Inferring Gibbs energies from the error of omitting NF₂

1. The problem

A model of a chamber-cleaning gas consists of N₂, F₂, F, NF₃ and NF₂, forming an ideal-gas mixture in chemical equilibrium at fixed temperature T and pressure P. Its Gibbs energy G is minimised twice for a charge of n₀ = 1 mol of NF₃ at T = 800 K. The truncated run leaves out NF₂, and the full run includes it. The drop

D = G(truncated) − G(full)

is the free-energy error of the omission.

The following data were made for the exercise and rounded. Each limit h is half a unit of the last digit.

At P₁ = 100 kPa:
• NF₃ in the truncated run: y = 0.807 mol, with h_y = 0.0005 mol
• Atomic F in the truncated run: z = 0.00477 mol, with h_z = 0.000005 mol
• Drop in G: D₁ = 6.9 mJ, with h_D = 0.05 mJ

At P₂ = 1 kPa:
• Drop in G: D₂ = 5.2 mJ, with the same h_D

We shall infer the standard molar Gibbs energies of NF₃, F and NF₂ from the three values at P₁, find their errors, and then predict D₂ as a check. The three unknowns are written g₃, g_F and g_s, where s denotes the omitted species. The standard state is the pure ideal gas at p₀ = 100 kPa. We set g = 0 for N₂ and F₂, so each unknown is a Gibbs energy of formation at T. All results belong to the model and are not measured properties of these gases.

2. Equilibrium and element potentials

Let n_j be the amount of species j and N the total amount of gas. A molecule of j contains a_ij atoms of element i, where i is nitrogen or fluorine. The element balances are Σ_j a_ij n_j = b_i, with b_N = n₀ and b_F = 3n₀. With the gas constant R, define γ_j = g_j/RT and r = P/p₀. For an ideal mixture,

G/RT = Σ_j n_j [γ_j + ln(r n_j/N)].   (1)

The derivative of (1) with respect to n_j is the square bracket, because the terms from differentiating the logarithms cancel. Introduce one Lagrange multiplier λ_i for each element balance. These are the dimensionless element potentials, and the stationary point obeys

γ_j + ln(r n_j/N) = Σ_i a_ij λ_i.   (2)

Since G is convex in the amounts, this point is the minimum. Multiplying (2) by n_j and summing over the species gives its value:

G/RT = Σ_i b_i λ_i.   (3)

3. What the omitted species costs

Hold species s at a chosen amount m, counting it in N and in the element balances, and minimise G over the other species. Call the resulting value of G/RT Φ(m). The truncated run gives Φ(0), and the full run gives the minimum of Φ.

The retained species still obey (2), with λ_i and N now depending on m. When m grows by dm, they give up a_is dm of each element, so their contribution to dΦ is −Σ_i a_is λ_i dm. Adding the contribution of s itself gives

dΦ/dm = γ_s + ln(r m/N) − Σ_i a_is λ_i = ln[m/ν(m)],   (4)

where ν(m) = (N/r) exp(Σ_i a_is λ_i − γ_s).

Full equilibrium lies at m = ν(m). Evaluating ν at m = 0 gives an estimate ñ of the omitted amount, with N and λ_i taken from the truncated run:

ñ = N (p₀/P) exp(Σ_i a_is λ_i − g_s/RT).   (5)

To allow for the response of the other species, write ln ν(m) = ln ñ − κm + O(m²). The coefficient κ is found in the next section. Integrating (4) from zero gives

Φ(m) − Φ(0) = m ln(m/ñ) − m + κm²/2 + O(m³).   (6)

At the minimum, ln(m/ñ) = −κm to first order. The equilibrium amount is therefore n_s = ñ[1 − κñ + O(ñ²)], and substitution in (6) yields

D = RT ñ [1 − κñ/2 + O(ñ²)].   (7)

To leading order, including the species lowers G by RT ñ. The reason is visible in (4): with ν held at ñ, the slope ln(m/ñ) has the mean value −1 between m = 0 and m = ñ.

4. The response of the retained species

Give each species a column vector v_j = (a_Nj, a_Fj, 1), so that v_s = (1, 2, 1) for NF₂. Collect the small changes from the truncated solution in t = (δλ_N, δλ_F, δ ln N). We also allow changes δγ_j in the parameters, which the error analysis will need. Sums over j now run over the four retained species. Linearising (2) gives

δn_j = n_j (v_j·t − δγ_j).

The two element balances and the definition of N require Σ_j v_j δn_j + m v_s = (0, 0, δN). With δN = N δ ln N, these combine into

K t = −m v_s + Σ_j n_j v_j δγ_j,   (8)

where K = Σ_j n_j v_j v_jᵀ − diag(0, 0, N). Let A and B be the amounts of N₂ and F₂ in the truncated run. The rows of the symmetric matrix K are then

(4·A + y, 3y, n₀)
(3y, 4·B + 9y + z, 3n₀)
(n₀, 3n₀, 0).

Its upper left 2 × 2 block M is positive definite when A and B are positive. Hence det K = −(det M) bᵀM⁻¹b, with b = (b_N, b_F), is nonzero, and K can be inverted. Define

q = K⁻¹v_s,   c_j = n_j v_j·q.

The definition of ν gives δ ln ν = v_s·t − δγ_s. Inserting t from (8) and using the symmetry of K, we find

δ ln ν = −κm + Σ_j c_j δγ_j − δγ_s,   with κ = v_s·q.   (9)

At fixed parameters, δn_j = −c_j m. Thus c_j is the amount of j consumed per mole of s formed, and a negative c_j means that j is released. The last row of Kq = v_s shows that the third component of q is (Σ_j c_j − 1)/N. Writing κ = qᵀKq then gives

κ = Σ_j c_j²/n_j − (1 − Σ_j c_j)²/N.   (10)

The correction in (7) is small when |κ|ñ ≪ 1. By (10), it is sufficient that c_j² ñ ≪ n_j for every retained species, whether consumed or released, and that (1 − Σ_j c_j)² ñ ≪ N. This is the sense in which s must be a trace species.

5. Solving the inverse problem

The element balances supply the rest of the truncated composition at P₁:

A = (n₀ − y)/2 = 0.0965 mol
B = [3(n₀ − y) − z]/2 = 0.287 mol
N = 2n₀ − y + z/2 = 1.195 mol.

Since γ = 0 for N₂ and F₂, equation (2) for these two species gives the element potentials:

λ_N = ½ ln(rA/N) = −1.258
λ_F = ½ ln(rB/N) = −0.7132.

The leading term of (7) converts the drop in G into an amount of NF₂:

ñ = D₁/RT = 1.04 × 10⁻⁶ mol.

Now apply (2) to NF₃ and F, and solve (5) for γ_s:

γ₃ = ln[r A^(1/2) B^(3/2)/(yN)]
γ_F = ln[(BN/r)^(1/2)/z]
γ_s = ln[(rA/N)^(1/2) B/ñ].   (11)

Multiplication by RT = 6.652 kJ/mol gives

g₃ = -19.99 kJ/mol
g_F = 32.00 kJ/mol
g_s = 74.98 kJ/mol.

The same composition fixes K. The coefficients c_j are 0.683 for NF₃, 0.158 for N₂, −0.0245 for F₂ and −5.7 × 10⁻⁴ for F. In this mixture NF₂ therefore forms at the expense of NF₃ and N₂, and releases F₂ and F. Equation (10) gives κ = 0.812 mol⁻¹, so κñ = 8.4 × 10⁻⁷ and the trace condition is met.

Including NF₂ lowers y by 7.1 × 10⁻⁷ mol and raises z by 5.9 × 10⁻¹⁰ mol. Both changes are below a hundredth of the respective rounding limits. The two amounts, reported at this precision, would not resolve the difference between the runs; the information on g_s comes from D₁.

6. How the data errors carry through

Errors δy and δz change the derived amounts by

δA = −δy/2,   δB = −(3δy + δz)/2,   δN = −δy + δz/2.

Differentiating (11) with these relations and δñ/ñ = δD₁/D₁ gives, to first order,

δγ₃ = −[1/(4·A) + 9/(4·B) + 1/y − 1/N] δy − [3/(4·B) + 1/(2·N)] δz

δγ_F = −[3/(4·B) + 1/(2·N)] δy − [1/(4·B) + 1/z − 1/(4·N)] δz

δγ_s = −[1/(4·A) + 3/(2·B) − 1/(2·N)] δy − [1/(2·B) + 1/(4·N)] δz − δD₁/D₁.   (12)

Write J_kx for the coefficient of δx in δγ_k, where x is y, z or D₁. The largest first-order error occurs when every datum is off by its limit in the unfavourable direction:

|δg_k| ≤ RT Σ_x |J_kx| h_x.   (13)

For a statistical measure, take the rounding errors to be independent and uniform between −h_x and h_x. Each then has variance h_x²/3, and

cov(g_k, g_l) = (RT)² Σ_x J_kx J_lx h_x²/3.   (14)

The bounds from (13) and the standard deviations from (14) are:

• g₃: bound 36 J/mol, standard deviation 21 J/mol
• g_F: bound 17 J/mol, standard deviation 7.1 J/mol
• g_s: bound 73 J/mol, standard deviation 31 J/mol

The bound on g_s is made up of 48 J/mol from D₁, 25 J/mol from y and 0.065 J/mol from z. One more digit in D₁ would thus help most. Because D₁ enters through a logarithm, its relative error is what counts: a drop overstated by a factor of 2 would lower the inferred g_s by RT ln 2 = 4.61 kJ/mol.

An error in y moves g₃ and g_s in the same direction. By (14), their correlation coefficient is 0.45.

7. The bias of the leading-order formula

Using D = RT ñ introduces a systematic error in addition to rounding. Inverting (7) gives ñ = (D/RT)[1 + κD/(2RT)] to second order. By (11), the leading-order value of g_s is then too high by

Δg_s = κD/2   (15)

to first order in D. For our data this is 0.0028 J/mol, less than a thousandth of the rounding bound.

We can check (7) and (15) by solving the equilibrium without expansion. Put u = exp λ_N, w = exp λ_F and k_j = exp(−γ_j). By (2), the partial pressures divided by p₀ are u² for N₂, w² for F₂, k_F w for F, k₃uw³ for NF₃ and k_s uw² for NF₂. The atom ratio b_F/b_N = 3 and the sum of the partial pressures require

6u² + k_s uw² = 2w² + k_F w
u² + w² + k_F w + k₃uw³ + k_s uw² = r.   (16)

The positive root of the first equation gives u in terms of w, which leaves one equation to solve numerically. The nitrogen balance gives N = n₀r/(2u² + k₃uw³ + k_s uw²), and (3) gives G = n₀RT(ln u + 3 ln w). Setting k_s = 0 produces the truncated run.

Keep the inferred g₃ and g_F at P₁, and lower g_s until ñ takes each of three assumed trial values. The ratio D/(RTñ) from (16) compares with the expansion (7) as follows:

• ñ = 0.001 mol: ratio 0.99959, against 1 − κñ/2 = 0.99959
• ñ = 0.01 mol: ratio 0.99596, against 0.99594
• ñ = 0.1 mol: ratio 0.96108, against 0.95938

In the last case the leading-order inversion overstates g_s by −RT ln[D/(RTñ)] = 264 J/mol, while (15) gives 260 J/mol. At that amount the bias would exceed the rounding bound found in section 6.

8. Predicting the drop at the second pressure

Solve (16) at P₂ with k_s = 0 and the inferred g₃ and g_F. The truncated mixture contains 0.100 mol of NF₃ and 0.129 mol of F in a total of 1.96 mol. Equation (5) gives ñ = 7.82 × 10⁻⁷ mol, so the predicted drop is RT ñ = 5.20 mJ.

Its error follows from (9) with m = 0. To leading order in ñ,

δD/D = c₃ δγ₃ + c_F δγ_F − δγ_s,   (17)

where the coefficients belong to the new composition: c₃ = 0.121 for NF₃ and c_F = 0.0532 for F. The three parameter errors stem from the same data, so we insert (12) and collect terms before taking magnitudes:

δD/D = S_y δy + S_z δz + δD₁/D₁,   with S_x = c₃J_3x + c_F J_Fx − J_sx.

At P₁ both S_y and S_z vanish, since the inversion reproduces D₁ whatever the values of y and z. At P₂ they are S_y = 5.92 mol⁻¹ and S_z = −9.61 mol⁻¹. The relative error of the prediction is bounded by |S_y|h_y + |S_z|h_z + h_D/D₁, which corresponds to 0.053 mJ. The predicted drop agrees with the unused datum D₂ = 5.2 mJ within that datum's rounding limit.

The prediction from (16) and (5) can be repeated at any pressure, and the figure shows the resulting drop RT ñ at T = 800 K and n₀ = 1 mol, with the inferred g₃, g_F and g_s held fixed. The curve passes through D₁ at 100 kPa by construction. Towards lower pressure it rises to a maximum and then falls to meet D₂ at 1 kPa, which played no part in the inversion.

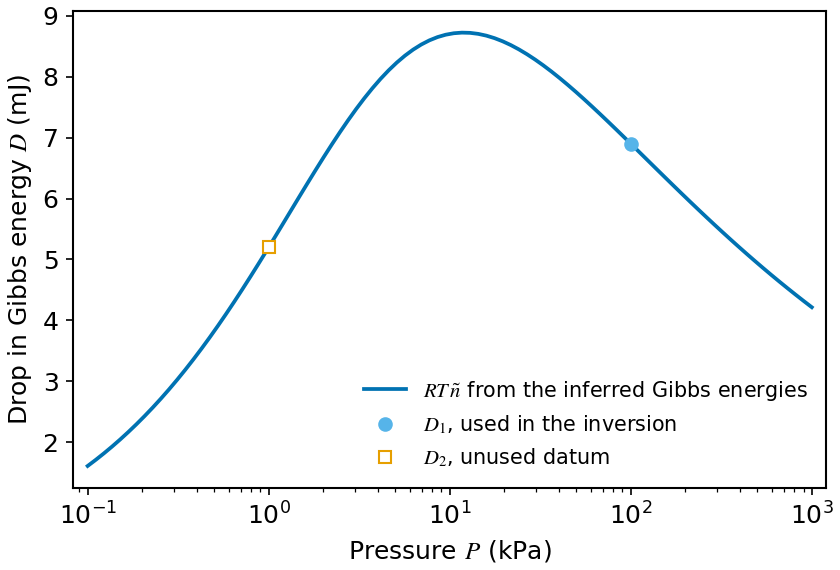

The data were generated from (16) with the assumed model values g₃ = −20 kJ/mol, g_F = 32 kJ/mol and g_s = 75 kJ/mol. The inferred values differ from these by 12, −1.2 and −19 J/mol respectively, each within its bound from (13).